# How does the band offset of silicon nitride on GaN respond to a change at the interface?

**Question.** A silicon nitride gate insulator lies on GaN. The conduction band offset sets the barrier that holds electrons in the GaN. One property of the interface or of the insulator is changed: the density of gap states, the permittivity of the interface layer, the position of an energy level, a fixed dipole, or the insulator gap. In which direction does the offset move, and how far?

The answer needs one formula, derived first. Each change is then predicted by reasoning and afterwards calculated.

## Conventions

Electron energies increase upwards. The subscript $s$ denotes GaN and $d$ the insulator. The electron affinity $\chi$ is the depth of the conduction band edge below the vacuum level of the same solid. The charge neutrality level is the energy up to which the interface gap states of that solid must be filled to carry no net charge. Its depth below the vacuum level is $\Phi$. All four quantities are positive. The offsets are

$$\Delta E_c = E_c^{(d)}-E_c^{(s)},\qquad \Delta E_v = E_v^{(s)}-E_v^{(d)},$$

so that a positive $\Delta E_c$ is a barrier for electrons in GaN, and a positive $\Delta E_v$ is a barrier for holes.

## The model

The gap states lie in two parallel planes a distance $\delta$ apart, one on each side of the interface. The layer between them has permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The premises are:

- The gap states have constant densities $D_s$ and $D_d$ per area and energy, over a range that extends many $k_BT$ beyond the filling and neutrality levels.
- The two planes exchange electrons with each other until they share one filling level $E_F$. Together they stay neutral.
- No field exists outside the pair of planes, and the levels of each solid move rigidly with the potential at its plane.

For a constant density the thermal tails above and below $E_F$ cancel. The number of electrons per area that the insulator plane has lost is therefore $n=D_d(E_N^{(d)}-E_F)$, where $E_N$ is the neutrality level. The GaN plane has gained the same number, $n=D_s(E_F-E_N^{(s)})$. Dividing each equation by its density and adding removes $E_F$:

$$n=D_r\,u,\qquad D_r=\frac{D_sD_d}{D_s+D_d},\qquad u=E_N^{(d)}-E_N^{(s)}.$$

With the vacuum levels aligned and no charge transferred, the neutrality levels differ by $u_0=\Phi_s-\Phi_d$. If the insulator loses electrons, its plane becomes positive and its electron energies fall by $\kappa n$, with $\kappa=q^2\delta/\varepsilon$ and $q$ the elementary charge. Hence

$$u=u_0-\kappa D_r u\quad\Rightarrow\quad u=S\,u_0,\qquad S=\frac{1}{1+\kappa D_r}.$$

The conduction band edge lies $\Phi-\chi$ above the neutrality level in each solid. The offset is the difference of these two heights plus $u$:

$$\boxed{\Delta E_c=(\chi_s-\Phi_s)-(\chi_d-\Phi_d)+S(\Phi_s-\Phi_d)}$$

Two limits fix its meaning. Without gap states on one side, $D_r=0$ and $S=1$, which leaves $\Delta E_c=\chi_s-\chi_d$, the affinity rule. For $D_r\to\infty$, $S\to0$ and the neutrality levels align.

With $E_g$ denoting the band gaps, the valence band offset follows from the definitions:

$$\Delta E_v=E_g^{(d)}-E_g^{(s)}-\Delta E_c .$$

## The starting point

The GaN gap is 3.44 eV at 300 K, a compiled value (Wing, 2021). All other parameters are assumed, so the offsets belong to a model of silicon nitride on GaN.

| Assumed parameter | Value |
|---|---|
| $\chi_s$ | 3.3 eV |
| $\Phi_s$ | 4.4 eV |
| $\chi_d$ | 2.1 eV |
| $\Phi_d$ | 4.8 eV |
| $E_g^{(d)}$ | 5.3 eV |
| $D_s$ | 3 × 10¹⁴ cm⁻² eV⁻¹ |
| $D_d$ | 1.5 × 10¹⁴ cm⁻² eV⁻¹ |
| $\delta$ | 0.5 nm |
| $\varepsilon_r$ of the interface layer | 5 |

The reduced density is $D_r$ = 1.00 × 10¹⁴ cm⁻² eV⁻¹, and the screening strength is $\kappa D_r$ = 1.81. This gives $S$ = 0.356.

The affinity rule alone would give 1.20 eV, and aligned neutrality levels would give 1.60 eV. The formula places the model between them:

$$\Delta E_c = \text{(aligned value)} + S\,u_0 ,$$

with $u_0$ = −0.400 eV. The result is $\Delta E_c$ = 1.458 eV and $\Delta E_v$ = 0.402 eV.

The direction of the charge transfer explains the position. The neutrality level of the insulator starts below that of GaN, so electrons move into the insulator plane. That plane becomes negative, and the insulator bands rise above their affinity-rule position.

## Change 1: more gap states in the insulator

*The density $D_d$ is doubled. Everything else stays.*

**Reasoning.** More states allow more charge transfer for a given misalignment. The neutrality levels come closer together, and the insulator bands, already raised by the transfer, rise further. The offset increases.

Two arguments limit the size. First, the rise ends when the neutrality levels align, so it is smaller than $S|u_0|$ = 0.142 eV. Second, doubling $D_d$ does not double the screening strength. Electrons that leave one plane must find states in the other, and the two densities combine like capacitances in series. The reduced density grows by

$$\frac{D_r'}{D_r}=\frac{2(D_s+D_d)}{D_s+2D_d},$$

which is less than 2 for any positive $D_d$.

**Calculation.** The ratio is 1.50. The new screening parameter is $S'$ = 0.269, and

$$\delta(\Delta E_c)=(S'-S)(\Phi_s-\Phi_d).$$

The offset rises by 0.0347 eV to 1.492 eV.

**What decides the sign.** The factor $\Phi_s-\Phi_d$ does. Suppose the insulator had $\Phi_d$ = 4 eV, as far above the GaN level as it now lies below. Electrons would then flow into GaN, and the same doubling would lower the offset by 0.0347 eV. If the two depths were equal, no charge would flow, and the gap-state density would have no effect.

The offset rises with $D_d$ when the insulator's neutrality level is the deeper one, falls when it is the shallower one, and stays at the affinity-rule value when the two depths are equal. The curves show $\Delta E_c$ against $D_d$ for $\Phi_d$ = 4.8 eV, 4.4 eV and 4 eV, with all other parameters held at their values in the table; the vertical lines mark the doubling. At large $D_d$ the curves level off, because the fixed density $D_s$ then limits the charge transfer.

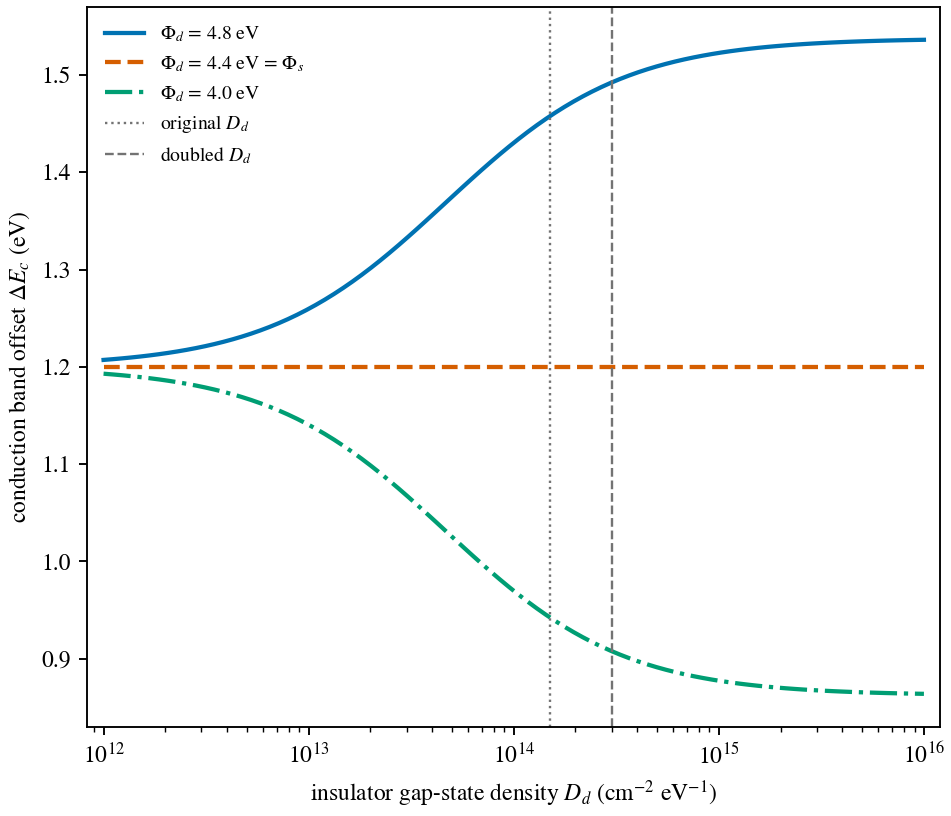

## Change 2: a higher permittivity between the planes

*The permittivity $\varepsilon_r$ of the interface layer is doubled.*

**Reasoning.** A given transferred charge now produces half the potential step. More charge flows in response, but it cannot restore the full step: holding the same step would require twice the charge, and hence twice the remaining misalignment $u$. The step shrinks, and the insulator bands sink towards the affinity-rule position. The offset decreases. It cannot fall by more than the whole original step, $(1-S)|u_0|$ = 0.258 eV.

**Calculation.** The screening strength halves:

$$S''=\frac{1}{1+\kappa D_r/2}.$$

This gives $S''$ = 0.525. The offset falls by 0.0676 eV to 1.390 eV. Halving $\delta$ instead would give the same result, because $\delta$ and $\varepsilon$ enter through their quotient.

## Change 3: a deeper neutrality level or a deeper band edge

*First $\Phi_d$ is increased by 0.2 eV at fixed $\chi_d$. Then, starting again from the original interface, $\chi_d$ is increased by the same amount at fixed $\Phi_d$.*

**Reasoning.** A deeper neutrality level attracts more electrons into the insulator plane. The added negative charge raises the insulator bands, so the offset increases. With complete screening the bands would have to rise by the full shift to bring the neutrality levels together. Here a fraction $S$ of the shift remains as misalignment, and the offset gains the fraction $1-S$.

A deeper conduction band edge is a different case. Charge transfer depends on the neutrality levels, and these have not moved. The dipole stays as it was, and the offset falls by the full shift.

**Calculation.** Differentiating the boxed formula gives

$$\frac{\partial\Delta E_c}{\partial\Phi_d}=1-S,\qquad \frac{\partial\Delta E_c}{\partial\chi_d}=-1 .$$

Since $S$ contains neither $\Phi_d$ nor $\chi_d$, these slopes hold for finite shifts as well. The deeper neutrality level raises the offset by 0.129 eV to 1.586 eV. The deeper band edge lowers it by 0.2 eV to 1.258 eV.

If both levels move down together, the two effects add to $-S$ times the shift. The offset then falls by 0.0712 eV. A rigid shift of the insulator levels is thus screened, while a shift of the band edge relative to the neutrality level is not.

## Change 4: a fixed dipole from polarisation charge

*Bound polarisation charge of density $-qN$ is added at the GaN plane, and fixed charge of density $+qN$ at the insulator plane, with an assumed $N$ = 10¹³ cm⁻².*

**Reasoning.** The added positive sheet lies on the insulator side, so the electron energies there fall and the offset decreases. Without gap states the drop would be the bare step $w=\kappa N$. The gap states oppose it: as the insulator levels sink, its plane takes up more electrons.

The response can be bounded in two ways. It is smaller than $w$, because the gap states remove part of the step. It is also smaller than $N/D_r$. At that shift of the neutrality levels the gap states would have transferred $N$ further electrons and cancelled the fixed dipole completely, leaving nothing to sustain the shift.

**Calculation.** The bare step enters the balance beside $u_0$:

$$u=u_0-w-\kappa D_r u\quad\Rightarrow\quad u=S(u_0-w).$$

The change of the offset is therefore

$$\delta(\Delta E_c)=-S\,w=-\frac{\kappa N}{1+\kappa D_r}.$$

The bare step is 0.181 eV and the second bound $N/D_r$ is 0.100 eV. The offset falls by 0.0644 eV to 1.393 eV, which respects both bounds.

## Change 5: a wider insulator gap

*The insulator gap is widened by 0.6 eV. The whole widening occurs at the valence band edge, so $\chi_d$ is fixed. The neutrality level is assumed to move down by half the widening.*

**Reasoning.** The conduction band edge of the insulator has not moved relative to its vacuum level, and the affinity rule would predict no change of $\Delta E_c$. The neutrality level, however, has become deeper. As in change 3, the insulator plane takes up electrons and all its bands rise. The electron barrier grows although the gap opened at the other edge. This rise also lifts the valence band edge, so the hole barrier gains less than the full widening.

**Calculation.** With a widening $\Delta$, the neutrality level moves by $\Delta/2$. The two barriers change by

$$\delta(\Delta E_c)=\frac{(1-S)\Delta}{2},\qquad \delta(\Delta E_v)=\Delta-\delta(\Delta E_c)=\frac{(1+S)\Delta}{2}.$$

The electron barrier rises by 0.193 eV to 1.651 eV. The hole barrier rises by 0.407 eV to 0.809 eV. For complete screening the widening would be shared equally. For $S=1$ all of it would go to the hole barrier.

## Two changes at once

*The density $D_d$ is doubled as in change 1, and $\Phi_d$ is increased by 0.2 eV as in change 3.*

**Reasoning.** Each change raises the offset, so together they raise it too. The total exceeds the sum of the separate effects. The additional gap states make the interface follow the neutrality level more closely, so the shift of $\Phi_d$ is passed on with the larger fraction $1-S'$ instead of $1-S$.

**Calculation.** Inserting both new values into the formula and subtracting the original offset gives, with $\eta$ for the shift of $\Phi_d$,

$$\delta(\Delta E_c)=(S'-S)(\Phi_s-\Phi_d)+(1-S)\eta+(S-S')\eta .$$

The first two terms are the separate effects, 0.0347 eV and 0.129 eV. The third is the interaction, 0.0173 eV. The total rise is 0.181 eV, and the offset becomes 1.638 eV.

## Summary of the responses

All changes start from $\Delta E_c$ = 1.458 eV.

| Change | Formula for $\delta(\Delta E_c)$ | Value (eV) |
|---|---|---|
| $D_d$ doubled | $(S'-S)(\Phi_s-\Phi_d)$ | 0.035 |
| $\varepsilon_r$ doubled | $(S''-S)(\Phi_s-\Phi_d)$ | -0.068 |
| $\Phi_d$ deeper by $\eta$ | $(1-S)\eta$ | 0.129 |
| $\chi_d$ larger by $\eta$ | $-\eta$ | -0.200 |
| Fixed dipole, positive on the insulator side | $-S\kappa N$ | -0.064 |
| Gap wider by $\Delta$ at the valence edge | $(1-S)\Delta/2$ | 0.193 |

To predict a new case within these premises that leaves $S$ unchanged, ask two questions. Does the change move the neutrality levels relative to each other? If so, the gap states respond and screen the misalignment down to the fraction $S$. Does it move a conduction band edge relative to its own neutrality level? That part enters the offset in full.